# Bipolar charge loss in a floating-body pillar when its bitline falls

## 1. System, conventions, premises

An n-channel access transistor stands as a pillar of cross-section $A$: an n⁺ bitline at the bottom, a p-type body without a contact, an n⁺ storage node on top. With the gate off, the three layers form an npn transistor. The bitline is the emitter, the body the base, the storage node the collector. We seek the drop of the storage potential after the bitline falls and stays low for a time $t$.

**Conventions**

- Potentials are measured from the low level of the bitline. The bitline falls from $V_H$ to $0$ at time zero.
- $V(t)$ is the body potential, and hence the forward bias of the body–bitline junction after the fall. It equals $V_{pre}$ just before the fall and $V_b$ just after.
- $V_s(t)$ is the storage potential, equal to $V_{s0}$ just after the fall.
- The drops $\delta=V_b-V(t)$ and $\Delta V=V_{s0}-V_s(t)$ are positive when the nodes fall.
- $q>0$ is the elementary charge and $V_T=k_BT/q$.
- The base current $I_B$ is the rate at which the body loses hole charge. The collector current $I_C$ is $q$ times the number of electrons reaching the storage node per unit time. Charges and currents are mean values.

**Premises**

1. The body is one node, with constant capacitances $C_g$ to the gate, $C_e$ to the bitline and $C_c$ to the storage node. The storage node has a constant capacitance $C_p$ to its plate. Gate and plate potentials are fixed.
2. The fall is a step: no charge is conducted during it. Afterwards $V_b>0$.
3. Channel current, generation and the leakage of the reverse-biased junction are omitted after the fall. The holes gathered earlier enter through the initial value $V_{pre}$.
4. Electrons cross a neutral body of fixed length $W$ and uniform acceptor density $N_A$ by one-dimensional diffusion, with diffusivity $D$ and lifetime $\tau_n$. Injection is low and Boltzmann statistics hold.
5. The electron profile follows $V$ quasi-statically. The electron charge stored in it is omitted from the charge balance.
6. The lifetime-reducing junction is modelled as a thin defect sheet at the bitline edge of the neutral body, with recombination velocity $S_d$. Recombination inside the depletion layers is omitted.
7. The storage junction stays reverse biased, $V_s>V$, and collects every electron that reaches it. Section 7 turns this into a condition on the parameters.
8. Capacitive feedback is omitted: $C_c$ counts in the total capacitance of each node, but a change of one node's potential induces none in the other. Section 8 lifts this premise.

## 2. Node charges and the fall

By premise 1 the charges on the body and the storage node are

$$Q_b=C_g(V-V_g)+C_e(V-V_{BL})+C_c(V-V_s),$$

$$Q_s=C_p(V_s-V_p)+C_c(V_s-V),$$

where $V_g$, $V_{BL}$ and $V_p$ are the gate, bitline and plate potentials. Define the totals

$$C_b=C_g+C_e+C_c,\qquad C_s=C_p+C_c .$$

At fixed $V_g$ and $V_p$,

$$dQ_b=C_b\,dV-C_c\,dV_s-C_e\,dV_{BL},\qquad dQ_s=C_s\,dV_s-C_c\,dV. \tag{1}$$

Premise 8 removes the two cross terms $C_c\,dV_s$ and $C_c\,dV$.

During the step, $Q_b$ is conserved (premise 2) and $V_{BL}$ changes by $-V_H$. The first of equations (1) gives $0=C_b(V_b-V_{pre})+C_eV_H$, so

$$V_b=V_{pre}-\frac{C_e}{C_b}V_H. \tag{2}$$

The body follows the fraction $C_e/C_b$ of the fall. The bias of the bitline junction changes from $V_{pre}-V_H$ to $V_b$, a rise of $(1-C_e/C_b)V_H$. A junction that was reverse biased before the fall is therefore forward biased after it if $V_{pre}>C_eV_H/C_b$.

## 3. Currents and gain

Let $x$ run from the bitline edge of the neutral body, $x=0$, to its storage edge, $x=W$. By premises 4 and 5 the excess electron density obeys the steady diffusion equation

$$D\,\frac{d^2n}{dx^2}=\frac{n}{\tau_n}.$$

The law of the junction fixes the density at the bitline edge. With $n_i$ the intrinsic density,

$$n(0)=n_0=\frac{n_i^2}{N_A}\left(e^{V/V_T}-1\right).$$

Premises 3 and 7 give $n(W)=0$. With $L=\sqrt{D\tau_n}$ and $w=W/L$, the solution meeting both conditions is

$$n(x)=n_0\,\frac{\sinh[(W-x)/L]}{\sinh w}. \tag{3}$$

**Collector current.** This is the diffusion current at $x=W$:

$$I_C=-qAD\left.\frac{dn}{dx}\right|_{W}=\frac{qAD\,n_0}{L\sinh w}. \tag{4}$$

**Base current.** Holes leave the body by three paths.

- They recombine in the defect sheet, with flux $S_dn_0$.
- They are injected into the bitline. At low injection this flux obeys the same junction law as $n_0$, so it can be written $S_en_0$ with a constant velocity $S_e$.
- They recombine in the neutral body, one for each electron lost there. By (3) and $L/\tau_n=D/L$, the flux is

$$\int_0^W\frac{n}{\tau_n}\,dx=n_0\,\frac{D}{L}\,\frac{\cosh w-1}{\sinh w}.$$

With $S=S_d+S_e$ the sum is

$$I_B=qA\,n_0\left[S+\frac{D}{L}\,\frac{\cosh w-1}{\sinh w}\right]. \tag{5}$$

**Gain.** Divide (5) by (4). The factor $n_0$, which carries the whole dependence on $V$, cancels:

$$\frac{1}{\beta_F}\equiv\frac{I_B}{I_C}=\frac{SL}{D}\sinh w+\cosh w-1. \tag{6}$$

The forward gain $\beta_F$ is thus constant during the discharge. For $w\to0$ at fixed $SW/D$, equation (6) gives $\beta_F\to D/(SW)$. In a short body the gain is near 1 when the loss velocity $S$ matches the diffusion velocity $D/W$.

Both currents can now be written as

$$I_B=I_{B0}\left(e^{V/V_T}-1\right),\qquad I_C=\beta_FI_B, \tag{7}$$

$$I_{B0}=\frac{I_{C0}}{\beta_F},\qquad I_{C0}=\frac{qADn_i^2}{N_AL\sinh w}.$$

The prefactor $I_{C0}$ does not contain $S$. At a given $V$, the defect sheet lowers the gain by raising the base current and leaves the collector current unchanged.

## 4. Charge balance

After the fall, $V_{BL}$ is constant. An electron that crosses the body enters and leaves it, so it does not change $Q_b$. Each hole lost lowers $Q_b$ by $q$, and each collected electron lowers $Q_s$ by $q$. Hence $dQ_b/dt=-I_B$ and $dQ_s/dt=-I_C$. With (1) and premise 8,

$$C_b\frac{dV}{dt}=-I_B,\qquad C_s\frac{dV_s}{dt}=-\beta_FI_B. \tag{8}$$

For $V>0$ the base current is positive, so $V$ falls monotonically and can replace time as the variable. Divide the second equation by the first:

$$\frac{dV_s}{dV}=\beta_F\frac{C_b}{C_s}.$$

The right side is constant. Integration from $V_b$ down to $V(t)$ gives

$$\Delta V=\beta_F\,\frac{C_b\,\delta}{C_s}. \tag{9}$$

In terms of charge: the body gives up $C_b\delta$, the storage node loses $\beta_FC_b\delta$, and the bitline takes the sum $(1+\beta_F)C_b\delta$. The base current has cancelled from (9). Its dependence on $V$ enters through $\delta$, which is found next.

## 5. The effective turn-on level

The current (7) has no sharp threshold, so a turn-on level needs a definition. Insert (7) into the first of equations (8):

$$C_b\frac{dV}{dt}=-I_{B0}\left(e^{V/V_T}-1\right).$$

Substitute $y=e^{-V/V_T}$, for which $dy/dt=-(y/V_T)\,dV/dt$. The equation becomes linear:

$$\frac{dy}{dt}=\frac{1-y}{\tau},\qquad \tau=\frac{C_bV_T}{I_{B0}}.$$

With $y(0)=e^{-V_b/V_T}$ its solution is

$$e^{-V(t)/V_T}=\left(1-e^{-t/\tau}\right)+e^{-V_b/V_T}\,e^{-t/\tau}. \tag{10}$$

The first term is independent of the initial potential. Define the effective turn-on level by setting that term equal to $e^{-V_{on}/V_T}$:

$$V_{on}=-V_T\ln\left(1-e^{-t/\tau}\right). \tag{11}$$

The second term of (10) is positive, so $V(t)<V_{on}$ for any $V_b$. It vanishes as $V_b$ grows. Thus $V_{on}$ is the least upper bound of the potential that the body can retain after a time $t$.

For $t\ll\tau$, replace $1-e^{-t/\tau}$ by $t/\tau$:

$$V_{on}\simeq V_T\ln\frac{C_bV_T}{I_{B0}\,t}.$$

At this bias the base current is $I_B\simeq C_bV_T/t$, the current that lowers the body by one thermal voltage in the time available. The level depends on how long the bitline stays low: a tenfold longer time lowers it by $V_T\ln10$.

Let $u=V_b-V_{on}$ be the overdrive. Multiply (10) by $e^{V_b/V_T}$ and take the logarithm:

$$\delta=V_T\ln\left(e^{u/V_T}+e^{-t/\tau}\right). \tag{12}$$

## 6. Result

Take the factor $e^{u/V_T}$ out of the logarithm in (12):

$$\delta=u+r,\qquad r=V_T\ln\left(1+e^{-t/\tau}e^{-u/V_T}\right).$$

Since $0<\ln(1+z)<z$ for $z>0$, the remainder obeys

$$0<r<V_T\,e^{-u/V_T}. \tag{13}$$

For a body several $V_T$ above the turn-on level, drop $r$ and put $\delta=u$ in (9):

$$\boxed{\;\Delta V=\beta_F\,\frac{C_b\,(V_b-V_{on})}{C_s}\;} \tag{14}$$

The excess hole charge $C_b(V_b-V_{on})$ leaves as base charge, is multiplied by $\beta_F$, and is taken from the capacitance $C_s$.

Under premises 1–8 and for $u>0$, equation (14) is a lower bound on the loss. By (13), it falls short of the value from (9) and (12) by a fraction of itself smaller than $(V_T/u)\,e^{-u/V_T}$.

For $u\le0$, use (9) with (12). There $\delta<V_T\ln(1+e^{u/V_T})<V_Te^{u/V_T}$, so the loss is bounded by a quantity that falls exponentially as $V_b$ sinks below $V_{on}$.

## 7. Condition for reverse bias

By (9), the reverse bias of the storage junction during the discharge is

$$V_s-V=(V_{s0}-V_b)+\left(1-\beta_F\frac{C_b}{C_s}\right)\delta. \tag{15}$$

This is linear in $\delta$, and $\delta$ grows monotonically. Premise 7 therefore holds throughout if it holds at both ends:

$$V_{s0}>V_b,\qquad V_{s0}-\Delta V>V_b-\delta .$$

If $\beta_FC_b<C_s$, the body falls faster than the storage node and the reverse bias grows. The first inequality then implies the second.

## 8. Size of the capacitive feedback

Restore the cross terms of (1). The balance after the fall reads

$$C_b\frac{dV}{dt}-C_c\frac{dV_s}{dt}=-I_B,\qquad C_s\frac{dV_s}{dt}-C_c\frac{dV}{dt}=-\beta_FI_B .$$

The determinant $C_bC_s-C_c^2$ is positive, because each total exceeds $C_c$. Solving for the two rates gives

$$\frac{dV}{dt}=-\frac{C_s+\beta_FC_c}{C_bC_s-C_c^2}\,I_B,\qquad \frac{dV_s}{dt}=-\frac{\beta_FC_b+C_c}{C_bC_s-C_c^2}\,I_B .$$

The first equation has the form of the body equation in (8), with $C_b$ replaced by

$$C^*=\frac{C_bC_s-C_c^2}{C_s+\beta_FC_c}.$$

Section 5 carries over with this replacement, and the charge conducted out of the storage node is $\beta_FC^*\delta$. The ratio of the two rates is again constant, so

$$\Delta V_{fb}=\frac{\beta_FC_b+C_c}{C_s+\beta_FC_c}\,\delta=\frac{\beta_FC^*\delta}{C_s}+\frac{C_c\,\delta}{C_s}. \tag{16}$$

The first term on the right is conducted charge. The second is induced by the falling body, and by (1) it is undone if the body returns to $V_b$ at fixed $Q_s$.

Compare (16) with (9) at the same body drop:

$$\frac{\Delta V_{fb}}{\Delta V}=\frac{1+C_c/(\beta_FC_b)}{1+\beta_FC_c/C_s}. \tag{17}$$

Premise 8 is therefore justified when $C_c\ll\beta_FC_b$ and $\beta_FC_c\ll C_s$. At a gain near 1 with $C_b\ll C_s$, the first condition is the stricter one.

## 9. Effect of lowering the gain

Raising $S$ at fixed $I_{C0}$ lowers $\beta_F$. It also raises $I_{B0}$ and so, by (11), lowers $V_{on}$. More holes are then removed, each at a smaller cost to the storage node.

To find the net effect, write the argument of the logarithm in (12) as $1+(e^{V_b/V_T}-1)(1-e^{-t/\tau})$. For $t\ll\tau$, equations (7) and (9) give

$$\Delta V\simeq\frac{C_bV_T}{C_s}\,\beta_F\ln\left(1+\frac{a}{\beta_F}\right),\qquad a=\frac{I_C(V_b)\,t}{C_bV_T}, \tag{18}$$

where $a$ is independent of $S$. With $z=a/\beta_F$,

$$\frac{d}{d\beta_F}\left[\beta_F\ln\left(1+\frac{a}{\beta_F}\right)\right]=\ln(1+z)-\frac{z}{1+z}.$$

The right side vanishes at $z=0$ and has the derivative $z/(1+z)^2>0$, so it is positive for $z>0$. Lowering the gain reduces the loss. The logarithm in (18) grows as $\beta_F$ falls, so the reduction is less than proportional.

## 10. Numerical illustration

Take a model pillar in which all of the following parameters are assumed.

- Geometry: diameter 50 nm, neutral length $W$ = 100 nm.
- Semiconductor: $n_i$ = 10¹⁰ cm⁻³, $N_A$ = 2 × 10¹⁸ cm⁻³, $D$ = 10 cm²/s, $\tau_n$ = 10 ns.
- Junction: $S_d$ = 10⁶ cm/s, $S_e$ = 2 × 10⁴ cm/s.
- Capacitances: $C_g$ = 0.04 fF, $C_e$ = 0.005 fF, $C_c$ = 0.005 fF, $C_s$ = 10 fF.

The conditions are $T$ = 300 K, $V_H$ = 1.2 V, $V_{pre}$ = 0.9 V and $V_{s0}$ = 1.2 V. The bitline stays low for $t$ = 1000 ns.

These give $V_T$ = 25.9 mV, $C_b$ = 0.050 fF, $w$ = 0.0316 and $I_{C0}$ = 1.57 × 10⁻²² A. By (2), the body starts at $V_b$ = 0.780 V. The last column of the table is the same pillar with $S_d=0$.

| Quantity | With defect sheet | Without |
|---|---|---|
| $\beta_F$, from (6) | 0.980 | 48.8 |
| $\tau$ (s) | 8050 | 4.01 × 10⁵ |
| $V_{on}$ (V), from (11) | 0.590 | 0.691 |
| $u=V_b-V_{on}$ (mV) | 190.3 | 89.3 |
| $\delta$ (mV), from (12) | 190.4 | 90.1 |
| Holes removed, $C_b\delta/q$ | 59.4 | 28.1 |
| Electrons collected, $\beta_FC_b\delta/q$ | 58.2 | 1370 |
| $\Delta V$ (mV), from (14) | 0.932 | 21.8 |
| $\Delta V$ (mV), from (9) and (12) | 0.932 | 22.0 |

**Checks of the premises, with the sheet**

- Low injection: at the start, where it is largest, $n_0/N_A$ = 3.2 × 10⁻⁴.
- Quasi-static profile: the diffusion time $W^2/D$ = 10 ps is less than a tenth of the initial discharge time $C_bV_T/I_B(V_b)$ = 635 ps.
- Stored electrons: by (3), their initial charge is $qAn_0L\tanh(w/2)$. This is a fraction 0.0010 of the hole charge removed.
- Reverse bias: $V_{s0}>V_b$ and $\beta_FC_b/C_s$ = 0.0049 is below 1, so (15) stays positive.

**Outcome.** At a gain of 0.980, one fall of the bitline lowers the storage node by 0.932 mV according to (14). The bound on the relative remainder is 8.6 × 10⁻⁵. The defect sheet divides the gain by 49.8 and, by (9) and (12), the loss by the smaller factor 23.6, because it also lowers $V_{on}$ by 101 mV.

Equations (9) and (12) give the loss on both sides of the turn-on level, and the figure plots it against $V_b$ for the two pillars of the table, with $t$ = 1000 ns and the same capacitances. Well below both turn-on levels the loss is exponential in $V_b$ and the curves merge, since the body hardly falls and the collector current at a given $V$ does not depend on $S$. Above its own $V_{on}$ each curve bends over to the linear law (14), and the pillar with the sheet does so first, which opens the gap between them.

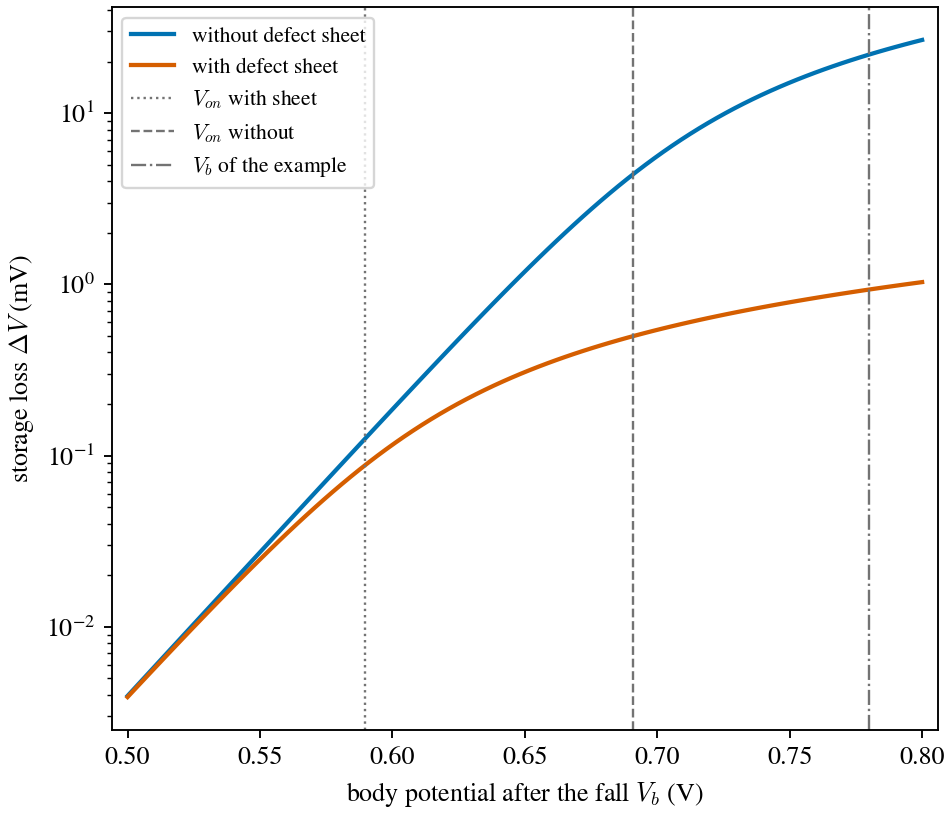

With feedback, at the same body drop, (16) gives 1.03 mV, which is 10% more than (9). The increase comes from the induced term $C_c\delta/C_s$ = 0.095 mV, since feedback lowers the conducted charge by 0.054%.